# Free-induction decay at a quadratic clock point

## Statement

Let the frequency of a two-level transition depend on a small longitudinal field deviation $b$ as

$$f(b)=f_0+\tfrac12 f_2 b^2 ,$$

where $f_2=d^2f/db^2$ at $b=0$ is nonzero. Let $b$ be constant during each run and normally distributed over the runs, with zero mean and variance $\sigma^2$. The coherence after free evolution for a time $t\ge 0$ then has the magnitude

$$\boxed{\,|W(t)|=\left[1+\left(2\pi f_2\sigma^2 t\right)^2\right]^{-1/4}\,}$$

and its long-time form is

$$|W(t)|\simeq\left(2\pi |f_2|\sigma^2 t\right)^{-1/2},\qquad 2\pi|f_2|\sigma^2t\to\infty .$$

The phase relative to steady precession at $f_0$ is $-\tfrac12\arctan(2\pi f_2\sigma^2t)$.

## Conventions

The frequency $f$ is in hertz, so $f_2$ has the unit Hz/T². State $|1\rangle$ lies above state $|0\rangle$ by $hf$. Each run starts from an equal superposition of the two energy eigenstates, and $\rho_{10}=\langle 1|\rho|0\rangle$ evolves as $e^{-2\pi i f t}$. In the frame rotating at $f_0$, the normalised coherence averaged over runs is

$$W(t)=\left\langle e^{-2\pi i\,[f(b)-f_0]\,t}\right\rangle .$$

With $\rho_{10}=(X+iY)/2$ and initial values $X=1$, $Y=0$, the averaged Bloch vector obeys $X+iY=W$. Thus $|W|$ is the length of its transverse part. Relaxation, pulse errors and other noise sources are absent.

Two dimensionless variables carry the calculation:

$$x=\frac{b}{\sigma},\qquad \tau=2\pi f_2\sigma^2t .$$

The phase acquired in the rotating frame is $2\pi\cdot\tfrac12f_2b^2t=\tau x^2/2$. Therefore

$$W=G(\tau)=\int_{-\infty}^{\infty}p(x)\,e^{-i\tau x^2/2}\,dx,\qquad p(x)=\frac{e^{-x^2/2}}{\sqrt{2\pi}} .$$

The sign of $\tau$ is that of $f_2$. Since $G(-\tau)=G(\tau)^*$, the magnitude is the same for a frequency minimum and a frequency maximum.

## First derivation: a differential equation in time

This route follows the coherence as $\tau$ grows. It turns the Gaussian average into a first-order differential equation, whose solution contains both magnitude and phase.

**Step 1: differentiate.** The $\tau$-derivative of the integrand has magnitude $x^2p(x)/2$, which is integrable and independent of $\tau$. Differentiation under the integral is therefore allowed:

$$\frac{dG}{d\tau}=-\frac i2 M(\tau),\qquad
M(\tau)=\int_{-\infty}^{\infty}x^2p(x)e^{-i\tau x^2/2}\,dx .$$

**Step 2: relate $M$ to $G$.** The normal density satisfies $p'(x)=-x\,p(x)$. Write one factor $x\,p$ in $M$ as $-p'$ and integrate by parts. The boundary term vanishes because $x\,p(x)\to0$ at both ends, and

$$\begin{aligned}
M&=-\int_{-\infty}^{\infty}p'(x)\,x e^{-i\tau x^2/2}\,dx\\
&=\int_{-\infty}^{\infty}p(x)\,\frac{d}{dx}\!\left[x e^{-i\tau x^2/2}\right]dx\\
&=\int_{-\infty}^{\infty}p(x)\left(1-i\tau x^2\right)e^{-i\tau x^2/2}\,dx\\
&=G-i\tau M .
\end{aligned}$$

Solving for $M$ gives

$$M=\frac{G}{1+i\tau}.$$

**Step 3: close the equation.** Insertion into the derivative yields

$$\frac{dG}{d\tau}=-\frac{i}{2}\,\frac{G}{1+i\tau}
=-\frac{\tau+i}{2(1+\tau^2)}\,G,\qquad G(0)=1 .$$

The coefficient of $G$ is continuous for every real $\tau$. The solution of this linear equation with $G(0)=1$ consequently has no zero, and it can be written as $G=|G|e^{i\theta}$ with a continuous phase and $\theta(0)=0$.

**Step 4: separate magnitude and phase.** The real and imaginary parts of $G'/G$ give

$$\frac{d\ln|G|}{d\tau}=-\frac{\tau}{2(1+\tau^2)},\qquad
\frac{d\theta}{d\tau}=-\frac{1}{2(1+\tau^2)} .$$

Integration from zero gives

$$\ln|G|=-\tfrac14\ln(1+\tau^2),\qquad \theta=-\tfrac12\arctan\tau .$$

Exponentiating the first expression and restoring $\tau=2\pi f_2\sigma^2t$ proves the boxed result. The two parts combine into

$$W(t)=\frac{1}{\sqrt{1+2\pi i f_2\sigma^2t}},$$

with the square root that equals $1$ at $t=0$ and varies continuously with time.

## Second derivation: the phase difference of two runs

This route obtains $|W|^2$ without first finding $W$. It treats the squared magnitude as an average over two independent field values, then rotates the plane of those values.

**Step 1: double the average.** Let $x$ and $y$ be independent standard normal variables. The complex conjugate of $W$ can be averaged with $y$ as its variable, so

$$|W|^2=WW^*=\left\langle e^{-i\tau(x^2-y^2)/2}\right\rangle_{x,y}.$$

The exponent is the difference between the phases of two runs. The exponential has magnitude one, so the double integral converges absolutely and may be evaluated in either order.

**Step 2: rotate.** Introduce

$$u=\frac{x+y}{\sqrt2},\qquad v=\frac{x-y}{\sqrt2}.$$

Then $x^2+y^2=u^2+v^2$, and the Jacobian has magnitude one. The joint density becomes $p(u)p(v)$, so $u$ and $v$ are again independent standard normal variables. The difference of squares factors as

$$x^2-y^2=(x+y)(x-y)=2uv,$$

and hence

$$|W|^2=\left\langle e^{-i\tau uv}\right\rangle_{u,v}.$$

At fixed $v$, the phase is now linear in $u$.

**Step 3: average over the sum of the fields.** Put $k=\tau v$. Odd moments of $u$ vanish, and the even moments are $\langle u^{2n}\rangle=(2n)!/(2^n n!)$. Expansion of the exponential gives

$$\left\langle e^{-iku}\right\rangle_u
=\sum_{n=0}^{\infty}\frac{(-1)^nk^{2n}}{(2n)!}\,\frac{(2n)!}{2^n n!}
=\sum_{n=0}^{\infty}\frac{(-k^2/2)^n}{n!}=e^{-k^2/2}.$$

Averaging term by term is justified because $\langle e^{|ku|}\rangle$ is finite and bounds the sum of the absolute terms.

**Step 4: average over their difference.** What remains is a real integral:

$$|W|^2=\int_{-\infty}^{\infty}\frac{e^{-v^2/2}}{\sqrt{2\pi}}\,e^{-\tau^2v^2/2}\,dv
=\frac{1}{\sqrt{2\pi}}\int_{-\infty}^{\infty}e^{-(1+\tau^2)v^2/2}\,dv .$$

The substitution $s=v\sqrt{1+\tau^2}$ leaves a normalised Gaussian integral and a factor $(1+\tau^2)^{-1/2}$. Thus

$$|W|^2=(1+\tau^2)^{-1/2}.$$

A magnitude is nonnegative, so its positive square root gives

$$|W|=(1+\tau^2)^{-1/4}
=\left[1+\left(2\pi f_2\sigma^2t\right)^2\right]^{-1/4}.$$

This is the boxed result again. Step 4 also shows how the tail arises: the factor $e^{-\tau^2v^2/2}$ confines $v$ to a width proportional to $1/|\tau|$. The pair average therefore falls as $1/|\tau|$, and its square root as $|\tau|^{-1/2}$.

## What each route assumes

**Both routes** use the quadratic frequency law, a field that is constant within a run, and a zero-mean normal distribution over runs. They also use the common initial superposition and the absence of other decoherence.

**The first route** uses the Gaussian form through $p'=-xp$. It needs a finite second moment to differentiate the average and a vanishing boundary term to integrate by parts. The initial value $G(0)=1$ selects the solution. In return, the route gives the phase as well as the magnitude.

**The second route** uses the Gaussian form through the rotational invariance of $p(x)p(y)$, and then through the even moments. The independent copies $x$ and $y$ express a product of two averages as one double average; successive laboratory runs need not be independent for this identity. The route gives the magnitude, while the phase has cancelled in $WW^*$.

The role of the zero-mean premise can be made explicit. Suppose that the mean deviation is $\bar b=\mu\sigma$, so that $x$ and $y$ are replaced by $x+\mu$ and $y+\mu$ in the phases. Then

$$(x+\mu)^2-(y+\mu)^2=2uv+2\sqrt2\,\mu v .$$

The average over $u$ is unchanged. The remaining average over $v$ is a Gaussian integral with a linear phase $\sqrt2\,\mu\tau v$, and it gives

$$|W|=(1+\tau^2)^{-1/4}
\exp\!\left[-\frac{\mu^2\tau^2}{2(1+\tau^2)}\right].$$

A mean offset of either sign therefore reduces the coherence at every $t>0$. The long-time power remains $t^{-1/2}$, but its prefactor is multiplied by $e^{-\mu^2/2}$. Setting $\mu=0$ recovers the stated law.

## Consequences for the signal

**Short times.** Expansion about $\tau=0$ gives

$$|W|=1-\frac{\tau^2}{4}+O(\tau^4).$$

The inequality $\ln(1+\tau^2)\le\tau^2$ also implies $|W|\ge e^{-\tau^2/4}$. The right-hand side is the decay for a normal frequency distribution with the same variance, $f_2^2\sigma^4/2$. The quadratic clock point thus retains at least as much coherence as that comparison distribution.

**Characteristic times.** Setting $|W|=1/e$ gives $1+\tau^2=e^4$, and therefore

$$t_e=\frac{\sqrt{e^4-1}}{2\pi|f_2|\sigma^2}.$$

For $|W|=1/2$ the numerator is $\sqrt{15}$. Both times vary as $\sigma^{-2}$: halving the rms field noise lengthens them by a factor of four. In the tail, a tenfold increase in time lowers the magnitude by $\sqrt{10}$.

The coherence stays close to one at first, then bends into the straight line of the power-law tail, which it has nearly reached when it falls to $1/e$ at $|\tau|=$ 7.32. The curves are the full law and its long-time form against $|\tau|$ on logarithmic axes, for zero mean field deviation.

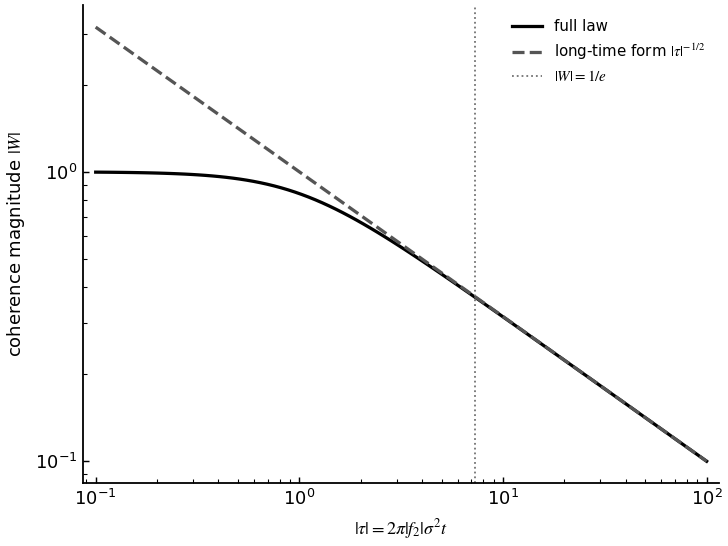

**Precession frequency.** The phase from the first derivation makes the instantaneous frequency of the averaged signal

$$f_{\rm sig}(t)=f_0+\frac{f_2\sigma^2}{2(1+\tau^2)} .$$

At $t=0$ it equals the mean transition frequency $f_0+f_2\sigma^2/2$. As time increases, it approaches $f_0$. The accumulated phase shift relative to precession at $f_0$ approaches $-\pi/4$ for $f_2>0$ and $+\pi/4$ for $f_2<0$.

**Line shape.** Define $w=(f-f_0)/(f_2\sigma^2)=x^2/2$. Both $x=\sqrt{2w}$ and $x=-\sqrt{2w}$ contribute to its density, which is

$$P(w)=\frac{e^{-w}}{\sqrt{\pi w}},\qquad w>0.$$

The distribution is one-sided and has an integrable inverse-square-root peak at the clock frequency.

## Antimony-123 donor model with magnet-current noise

The following numbers belong to a model antimony-123 donor in silicon. The model has electron spin $S=1/2$, assumed nuclear spin $I=$ 3.5, assumed isotropic hyperfine frequency $A=$ 100 MHz and assumed electron $g$-factor 2. The nuclear Zeeman term is set to zero. With dimensionless spin operators and $\gamma=g\mu_B/h$,

$$\frac{H}{h}=\gamma B S_z+A\,\mathbf S\cdot\mathbf I .$$

Here $S_z=+1/2$ labels the state raised in energy by a positive field. The total projection $m=m_S+m_I$ is conserved. For $|m|<I+1/2$, the two states $|\uparrow,m-\tfrac12\rangle$ and $|\downarrow,m+\tfrac12\rangle$ form a block with diagonal difference $\gamma B+Am$ and off-diagonal element $\tfrac A2\sqrt{(I+\frac12)^2-m^2}$. Its transition frequency is

$$f=\sqrt{(\gamma B+Am)^2+A^2\left[(I+\tfrac12)^2-m^2\right]}.$$

The minimum is at $B_*=-Am/\gamma$. With $b=B-B_*$,

$$f=\sqrt{f_0^2+\gamma^2b^2},\qquad
f_0=A\sqrt{(I+\tfrac12)^2-m^2},\qquad f_2=\frac{\gamma^2}{f_0}.$$

For the chosen block $m=-1$, the clock point lies at 3.57 mT. There $f_0=$ 387 MHz and $f_2=$ 2.02 × 10¹² Hz/T².

The magnet has an assumed coil constant $\kappa=$ 0.02 T/A and an assumed slow, zero-mean Gaussian current noise of rms value $\sigma_I=$ 0.2 mA. Its field is parallel to $z$, so $b=\kappa\,\delta I$, where $\delta I$ is the current deviation. The rms field is $\sigma=\kappa\sigma_I=$ 4.00 × 10⁻⁶ T. The current is taken as constant within each run, up to the longest time listed below.

The $1/e$ time is 36.0 ms. The full law and its tail give:

| $t$ (ms) | $\lvert W\rvert$ | $(2\pi f_2\sigma^2t)^{-1/2}$ |
|---|---|---|
| 5 | 0.837 | 0.992 |
| 50 | 0.313 | 0.314 |
| 500 | 0.0992 | 0.0992 |

The quadratic truncation can be bounded within this donor model. For $z=\gamma^2b^2/f_0^2$,

$$0\le 1+\frac z2-\sqrt{1+z}
=\frac{(\sqrt{1+z}-1)^2}{2}\le\frac{z^2}{8}.$$

The frequency error is thus at most $f_2^2b^4/(8f_0)$. Two phase factors differ in magnitude by no more than their phase difference, and $\langle b^4\rangle=3\sigma^4$. The resulting error in $|W|$ is at most

$$\frac{3}{8}\,\frac{f_2\sigma^2}{f_0}\,\tau .$$

At 500 ms this bound is 3.19 × 10⁻⁶. It limits the effect of replacing the square-root dispersion by its quadratic part for the assumed parameters.